# Margin comments on the one-dimensional gain length, with readings to be inverted

**The line under comment.** *"For a cold resonant beam the power grows as $e^{z/L_g}$ with $L_g=\lambda_u/(4\pi\sqrt3\,\rho)$."*

A seeded amplifier has a helical NdFeB undulator of period $\lambda_u=$ 28 mm. The readings below are made for this exercise and rounded as data are. The inverse problem is to find the undulator parameter $K$, the Pierce parameter $\rho$, the electron density $n$, the current $I$ and the coupled seed power $P_0$.

| Reading | Value | Standard uncertainty |
|---|---|---|
| Electron energy $E_b$ | 813 MeV | 1 MeV |
| Seed wavelength $\lambda$, set to resonance | 13.50 nm | 0.01 nm |
| Beam cross-section $A$ | 0.030 mm² | 5 % |

| Station $j$ | Distance $z_j$ from the entrance (m) | Power $P_j$ (kW) |
|---|---|---|
| 1 | 4 | 31.5 |
| 2 | 5 | 126 |
| 3 | 6 | 510 |
| 4 | 7 | 1950 |
| 5 | 8 | 8100 |

Each power carries an independent relative standard uncertainty $\sigma=$ 3 %. The period and the distances are taken as free of error.

Units are SI, and $e>0$ is the elementary charge. The premises are:

- a relativistic beam of uniform density, which the light overlaps completely over the area $A$;
- no diffraction, energy spread, angular spread or longitudinal space-charge force;
- a steady state, in which the field amplitude depends on $z$ alone;
- a seed that enters an unbunched beam.

## Comment 1. *"The electron stays in phase with the wave."*

Write transverse vectors as complex numbers, $x+iy$. On the axis the undulator field has constant magnitude $B_0$. With $k_u=2\pi/\lambda_u$ and $K=eB_0/(mck_u)$, conservation of transverse canonical momentum gives, for a suitable origin and handedness,

$$v_x+iv_y=\frac{cK}{\gamma}e^{-ik_uz},\qquad E_x+iE_y=\tilde E(z)\,e^{i(kz-\omega t)} .$$

The second expression is the circularly polarised light, with $\omega=ck$. The scalar product of velocity and field is the real part of one complex number times the conjugate of the other:

$$\mathbf v\cdot\mathbf E=\frac{cK}{\gamma}\,\mathrm{Re}\,(\tilde Ee^{i\theta}),\qquad \theta=(k+k_u)z-\omega t .$$

The transverse speed is constant, so the longitudinal speed is constant too, apart from the slow change of $\gamma$. To leading order in $1/\gamma^2$, $c/v_z=1+(1+K^2)/(2\gamma^2)$. Therefore

$$\frac{d\theta}{dz}=k_u-k\,\frac{1+K^2}{2\gamma^2}.$$

The phase stands still at $\gamma=\gamma_r$, which gives the resonance condition

$$\lambda=\frac{\lambda_u}{2\gamma_r^2}(1+K^2).$$

Here $K^2$ stands without a factor $1/2$ because $B_0$ is the constant magnitude of a helical field. For a small relative deviation $\eta=(\gamma-\gamma_r)/\gamma_r$, expansion gives $d\theta/dz=2k_u\eta$.

## Comment 2. *"The Pierce parameter is defined by…"*

The definition follows from asking that the equations lose all their coefficients. The work done on an electron gives

$$\frac{d\eta}{dz}=-\frac{eK}{\gamma_r^2mc^2}\,\mathrm{Re}\,(\tilde Ee^{i\theta}).$$

The transverse current has a component at the light's phase, $-(encK/\gamma_r)\langle e^{-i\theta}\rangle$, where the brackets average over electrons. Insert it into the wave equation and keep the first derivative of the slowly varying amplitude:

$$\frac{d\tilde E}{dz}=\frac{enK}{2\varepsilon_0\gamma_r}\langle e^{-i\theta}\rangle .$$

The energy density of a circular wave is $\varepsilon_0|\tilde E|^2$. Its derivative is $(enK/\gamma_r)\,\mathrm{Re}\,(\tilde E\langle e^{i\theta}\rangle)$, which is the energy that the electrons lose per unit volume and length. This balance fixes the factor 2 in the field equation.

Now set $\tau=2k_u\rho z$, $p=\eta/\rho$ and $\tilde E=E_s a$, with $E_s=4k_u\rho^2\gamma_r^2mc^2/(eK)$. The equations become

$$\theta'=p,\qquad p'=-(ae^{i\theta}+a^*e^{-i\theta}),\qquad a'=\langle e^{-i\theta}\rangle,$$

where a prime means $d/d\tau$. The last coefficient equals one if

$$\rho^3=\frac{e^2nK^2}{16\,\varepsilon_0mc^2\gamma_r^3k_u^2}.$$

The same scaling gives $\varepsilon_0|\tilde E|^2=\rho\,n\gamma_rmc^2|a|^2$. Thus $|a|^2$ is the light power divided by $\rho$ times the beam power.

## Comment 3. *"Linearising, one finds a cubic."*

Let $b=\langle e^{-i\theta}\rangle$ and $q=\langle pe^{-i\theta}\rangle$. Initially the phases are uniform and $p=0$. To first order in the field, $\langle e^{-2i\theta}\rangle$ and $\langle p^2e^{-i\theta}\rangle$ drop out, and

$$a'=b,\qquad b'=-iq,\qquad q'=-a .$$

Hence $a'''=-iq'=ia$. The trial solution $a\propto e^{\Lambda\tau}$ gives

$$\Lambda^3=i,\qquad \Lambda=\frac{\sqrt3+i}{2},\quad \frac{-\sqrt3+i}{2},\quad -i .$$

A text that writes $a\propto e^{i\mu\tau}$ has $\mu^3=-1$ instead. Since $\Lambda=i\mu$, the growth rates agree.

The growing field has rate $\sqrt3/2$ in $\tau$, hence $\sqrt3\,k_u\rho$ in $z$. Power is quadratic in the field, so its rate is twice this:

$$\frac1{L_g}=2\sqrt3\,k_u\rho=\frac{4\pi\sqrt3\,\rho}{\lambda_u}.$$

The field itself needs a length $2L_g$ to grow by a factor $e$.

## Comment 4. *"The gain length is read off a logarithmic plot."*

A plot of finite length contains all three roots. An unbunched beam with a seed starts from $a=a_0$ and $a'=a''=0$. The three roots sum to zero, and so do their squares; the initial conditions therefore give each root the amplitude $a_0/3$. Summing the exponentials and taking the squared modulus,

$$\frac{P}{P_0}=G(\tau)=\frac19\left[1+4\cosh^2\frac{\sqrt3\,\tau}{2}+4\cosh\frac{\sqrt3\,\tau}{2}\cos\frac{3\tau}{2}\right].$$

For large $\tau$,

$$\ln G=\sqrt3\,\tau-\ln9+2e^{-\sqrt3\tau/2}\cos\frac{3\tau}{2}+O(e^{-\sqrt3\tau}).$$

The constant $-\ln 9$ lowers the line without changing its slope. The next term changes the slope. It decays at half the rate at which power grows, because it is the interference of the growing field with the root of constant modulus.

For five equally spaced stations and $y_j=\ln P_j$, the least-squares slope per interval is

$$S[y]=\frac{2(y_5-y_1)+(y_4-y_2)}{10}.$$

The readings give $S=$ 1.384. If this were taken as the growth rate of one exponential, the gain length would be 0.7226 m and the Pierce parameter 0.001780.

The full model is fitted by giving its logarithm the same slope:

$$S\big[\ln G(2k_u\rho z_j)\big]=S[\ln P_j].$$

The unknown seed power cancels from both sides. The root next to the straight-line value is

$\rho=$ 0.001798, with $L_g=$ 0.7156 m.

The straight line therefore gives a Pierce parameter that is low by 0.98 %.

How far from the entrance must one go before the slope is that of the growing root alone? The local slope of $\ln G$, in units of $1/L_g$, is plotted for $\lambda_u=$ 28 mm and the fitted $\rho=$ 0.001798, with marks at the model's values for the five stations. It starts from zero and overshoots the limit; at the first station it is still above the limit, at the third it is slightly below, and by the last the difference has almost vanished.

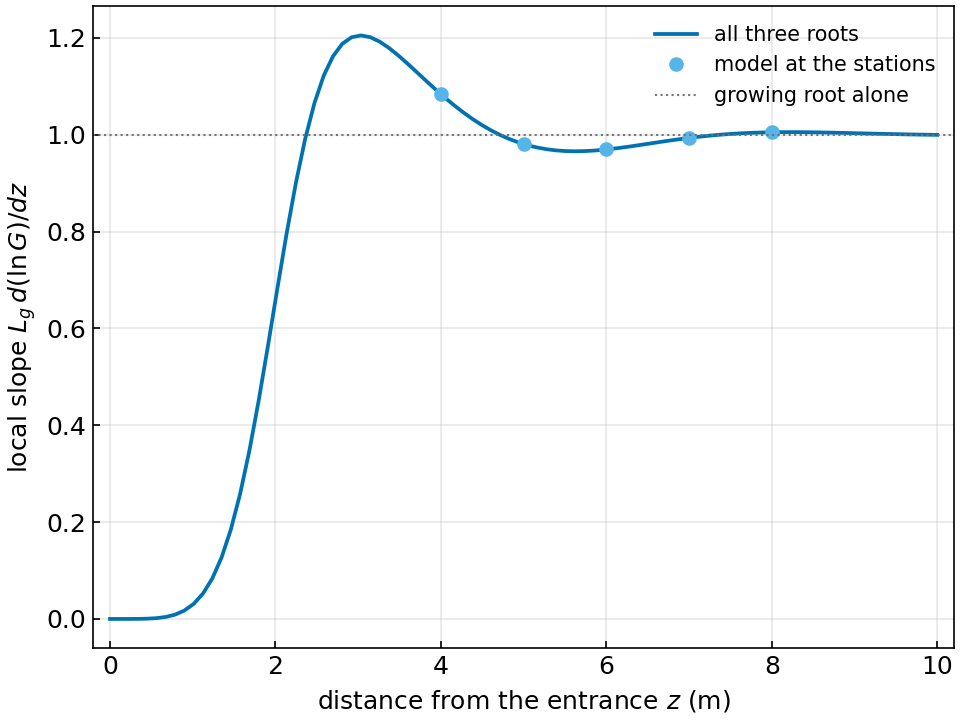

## Comment 5. *"The error of the slope gives the error of $\rho$."*

It does so after division by the right derivative. To first order, a relative power error is an error of $y_j$. The squared weights in $S$ sum to $1/10$, so $\sigma_S=\sigma/\sqrt{10}$. Define

$$D=\rho\,\frac{\partial}{\partial\rho}S\big[\ln G(2k_u\rho z_j)\big].$$

Differentiation of the matching condition yields

$$\frac{\sigma_\rho}{\rho}=\frac{\sigma}{\sqrt{10}\,D}.$$

At the fitted value $D=$ 1.322, whereas a pure exponential would have $D=d/L_g=$ 1.397, with $d$ the station spacing. The relative uncertainty of $\rho$ is 0.72 %. Since $L_g\propto1/\rho$, the gain length has the same relative uncertainty. The shift caused by the straight-line fit exceeds this standard uncertainty, so the interference term has to be kept for these readings.

The seed power follows from the mean level:

$$\ln P_0=\overline{\ln P_j}-\overline{\ln G(2k_u\rho z_j)} .$$

For equal errors, the mean of the readings and their slope are uncorrelated, because the slope weights sum to zero. With $M=\rho\,\partial\overline{\ln G}/\partial\rho$,

$$\left(\frac{\sigma_{P_0}}{P_0}\right)^2=\frac{\sigma^2}{5}+M^2\left(\frac{\sigma_\rho}{\rho}\right)^2 .$$

Here $M=$ 8.40. The result is $P_0=$ 1.01 kW with a relative uncertainty of 6.2 %. The second term is the larger one: the extrapolation back to the entrance costs more than the scatter of the mean.

The fit can be tested with the same readings. The squared residuals, each divided by $\sigma^2$, sum to 1.8. Five readings and two fitted parameters leave three degrees of freedom, and the sum lies below that number.

## Comment 6. *"$K$ is known from the resonance condition."*

With $\gamma=E_b/(mc^2)$, where $E_b$ is the total electron energy,

$$K^2=\frac{2\gamma^2\lambda}{\lambda_u}-1 .$$

The readings give $\gamma=$ 1591, $K=$ 1.200 and $B_0=mck_uK/e=$ 0.459 T. Differentiation gives

$$\frac{\delta K}{K}=\frac{1+K^2}{2K^2}\left(2\frac{\delta\gamma}{\gamma}+\frac{\delta\lambda}{\lambda}\right).$$

For independent errors the two terms add in quadrature, and $K$ has a relative uncertainty of 0.22 %. The same percentage applies to $B_0$.

## Comment 7. *"The density then follows from $\rho$."*

Solving the definition of $\rho$ for the density,

$$n=\frac{16\,\varepsilon_0mc^2k_u^2}{e^2}\,\frac{\gamma^3\rho^3}{K^2}.$$

The errors of $\gamma$ and $K$ must not be added as if they were independent, since $K$ was computed from $\gamma$. Substitute $\delta K/K$ from Comment 6:

$$\frac{\delta n}{n}=3\frac{\delta\rho}{\rho}+\left(1-\frac2{K^2}\right)\frac{\delta\gamma}{\gamma}-\left(1+\frac1{K^2}\right)\frac{\delta\lambda}{\lambda}.$$

The energy coefficient is the remainder of $3-2(1+K^2)/K^2$. It vanishes at $K=\sqrt2$, and at the inferred $K$ it equals −0.39. The three errors on the right are independent, because $\rho$ was found from the powers and the period without using $E_b$ or $\lambda$.

The density is $n=$ 3.69 × 10²⁰ m⁻³, with a relative uncertainty of 2.2 %. The current is $I=encA=$ 532 A, with

$$\left(\frac{\sigma_I}{I}\right)^2=\left(\frac{\sigma_n}{n}\right)^2+\left(\frac{\sigma_A}{A}\right)^2 .$$

This amounts to 5.4 %. The cross-section contributes more than the density does.

## Comment 8. *"The beam is taken to be resonant."*

The seed may miss resonance by the uncertainty of its wavelength. Let all electrons enter with $p=\delta$. Then $b'=-i\delta b-iQ$ and $Q'=-a-i\delta Q$, where $Q=\langle(p-\delta)e^{-i\theta}\rangle$. With $a'=b$ the cubic becomes

$$\Lambda(\Lambda+i\delta)^2=i .$$

Let $\Lambda_0=(\sqrt3+i)/2$. Matching powers of $\delta$ gives

$$\Lambda=\Lambda_0-\frac{2i}{3}\delta-\frac{\delta^2}{9\Lambda_0}+O(\delta^3).$$

The linear term is imaginary and shifts the phase. Since $\mathrm{Re}(1/\Lambda_0)=\mathrm{Re}\,\Lambda_0$, the growth rate is multiplied by $1-\delta^2/9$ to second order.

A wavelength error $\Delta\lambda$ at fixed electron energy means $\delta=\Delta\lambda/(2\lambda\rho)$. For the quoted wavelength uncertainty, $|\delta|=$ 0.21, and the growing root loses 0.47 % of its rate. This loss has one sign for either sign of $\Delta\lambda$, so it is a bias and is not included in the standard uncertainties above. It is smaller than the relative standard uncertainty of $\rho$.

## Comment 9. *"The amplifier is in the linear regime."*

The inferred parameters allow this premise to be examined. From Comment 2,

$$|a_5|^2=\frac{P_5}{\rho\,(E_b/e)\,I}=\text{ 0.010} .$$

For the growing root $b=\Lambda a$ and $|\Lambda|=1$, so the bunching has the same modulus as the scaled field. The equations are unchanged if $a$ changes sign and every $\theta$ moves by $\pi$. An expansion of the field equation in $a$ and $a^*$ therefore has no quadratic terms, and the first relative correction scales as $|a|^2$. At the last station this measure is below one fiftieth.

## The inferred parameters

| Parameter | Value | Relative standard uncertainty |
|---|---|---|
| $K$ | 1.200 | 0.22 % |
| $\rho$ | 0.001798 | 0.72 % |
| $L_g$ | 0.716 m | 0.72 % |
| $P_0$ | 1.01 kW | 6.2 % |
| $n$ | 3.69 × 10²⁰ m⁻³ | 2.2 % |
| $I$ | 532 A | 5.4 % |